\section*{Question}

I read a model Ge$_2$Sb$_2$Te$_5$ cell, with assumed states of 20 k$\Omega$ and 2 M$\Omega$, through a series load at 0.2 V. Which load separates the two outputs best, and what changes when the cell sits in a crossbar?

\section*{Answer}

\textbf{One cell.} Take the cell to be a linear resistor, $R_1$ or $R_2>R_1$, unchanged by reading. An ideal source $V>0$ drives cell and load $R_L$ in series, and a detector drawing no current senses the steady voltage across the load. The swing is
\begin{equation}
\Delta V=\frac{VR_L}{R_1+R_L}-\frac{VR_L}{R_2+R_L}
=\frac{V(R_2-R_1)}{R_1+R_2+R_L+R_1R_2/R_L}.
\end{equation}
The last denominator can be written as
\begin{equation}
\left(\sqrt{R_1}+\sqrt{R_2}\right)^2+\frac{\left(R_L-\sqrt{R_1R_2}\right)^2}{R_L}.
\end{equation}
The swing is greatest when the second term vanishes. With $q=R_2/R_1$,
\begin{equation}\label{eq:opt}
R_L^*=\sqrt{R_1R_2},\qquad
\Delta V_{\max}=V\,\frac{\sqrt q-1}{\sqrt q+1}.
\end{equation}
Your model cell has $q=100$ and $R_L^*=200$ k$\Omega$. Its outputs are 181.8 mV and 18.2 mV, symmetric about $V/2$.

\textbf{The smallest crossbar.} Take a $2\times2$ array with resistance-free lines and no selectors. Drive row 1, connect column 1 to ground through the load, and leave the other two lines floating. Kirchhoff's current law forces the same current through cells $(1,2)$, $(2,2)$ and $(2,1)$. Their resistances add to a sneak resistance $R_s$ in parallel with the selected cell $(1,1)$. For fixed contents of these neighbours, Eq.~\eqref{eq:opt} therefore holds with
\begin{equation}\label{eq:par}
R_i'=R_i\parallel R_s=\frac{R_iR_s}{R_i+R_s},\qquad
q'=q\,\frac{R_1+R_s}{R_2+R_s}.
\end{equation}
Since $R_i'<R_i$ and $1<q'<q$, both the optimum load and the greatest swing decrease.

If the neighbours are unknown, a fixed threshold must separate the lowest output of state 1 from the highest output of state 2. The output falls as $R_s$ rises, so these extremes correspond to
\begin{equation}
R_1'=R_1\parallel 3R_2,\qquad R_2'=R_2\parallel 3R_1.
\end{equation}
Inserting this pair into Eq.~\eqref{eq:opt} maximises the worst-case gap, given in the last row:

\begin{center}
\begin{tabular}{lrrrr}
Neighbours & $R_1'$ (k$\Omega$) & $R_2'$ (k$\Omega$) & $R_L^*$ (k$\Omega$) & $\Delta V_{\max}$ (mV)\\
\hline
none & 20.0 & 2000 & 200.0 & 163.6\\
all $R_2$ & 19.9 & 1500 & 172.9 & 158.7\\
all $R_1$ & 15.0 & 58.3 & 29.6 & 65.3\\
unknown & 19.9 & 58.3 & 34.1 & 52.4
\end{tabular}
\end{center}

Keeping the isolated cell's load would reduce that gap to 27.0 mV.

The peak of the swing barely changes with neighbours in state $R_2$, but drops and moves to a much smaller load when they are in state $R_1$ or unknown. The figure shows $\Delta V$ against $R_L$ for the four rows of the table, at $V=0.2$ V, $R_1=20$ k$\Omega$ and $R_2=2$ M$\Omega$. The isolated cell's optimum of 200 k$\Omega$ lies well down the flank of the worst-case curve, which peaks at 34.1 k$\Omega$.

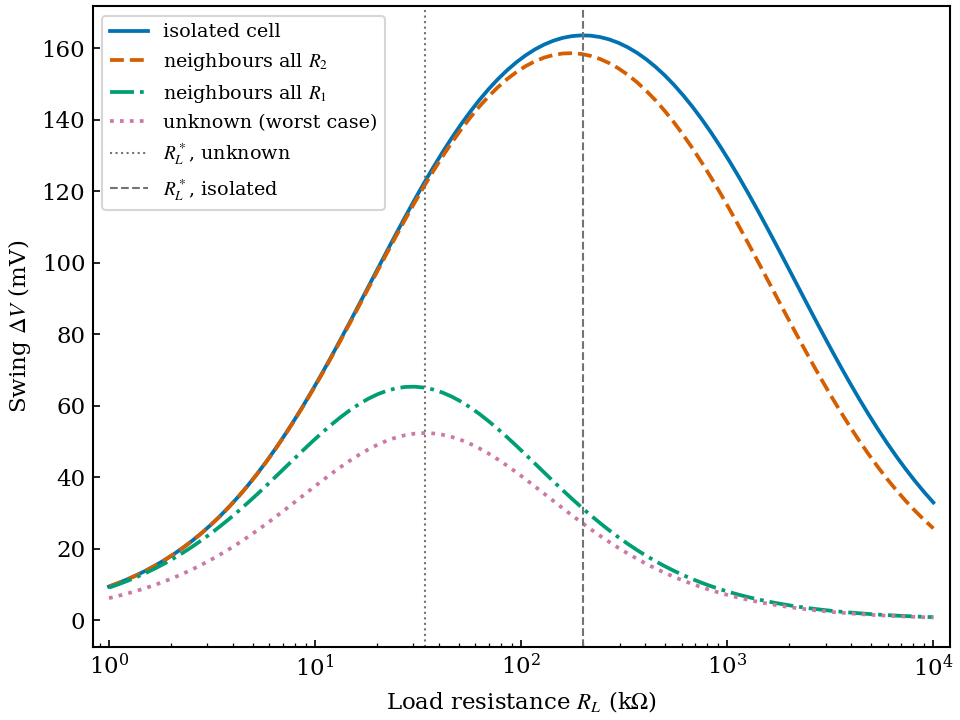

\textbf{The general statement.} In an array of any size with linear cells, resistance-free lines and floating unselected lines, the unselected cells form a two-terminal network between the selected row and column. It reduces to one resistance $R_s$, so Eqs.~\eqref{eq:opt} and \eqref{eq:par} carry over unchanged.

For an $N\times N$ array whose unselected cells all equal $r$, symmetry puts the floating rows at one potential and the floating columns at another. Groups of $N-1$, $(N-1)^2$ and $N-1$ parallel cells then lie in series:
\begin{equation}
R_s=kr,\qquad k=\frac{2N-1}{(N-1)^2}.
\end{equation}
This recovers $k=3$ for $N=2$. By Rayleigh's monotonicity law, any stored pattern has $kR_1\le R_s\le kR_2$. The worst-case pair is thus $R_1'=R_1\parallel kR_2$ and $R_2'=R_2\parallel kR_1$, for which
\begin{equation}
\frac1{R_1'}-\frac1{R_2'}=\left(\frac1{R_1}-\frac1{R_2}\right)\left(1-\frac1k\right).
\end{equation}
A positive gap requires $R_2'>R_1'$, hence $k>1$, or $N\le3$. For $N\ge4$, no load lets a fixed threshold read every pattern in this model, however large $q$ is.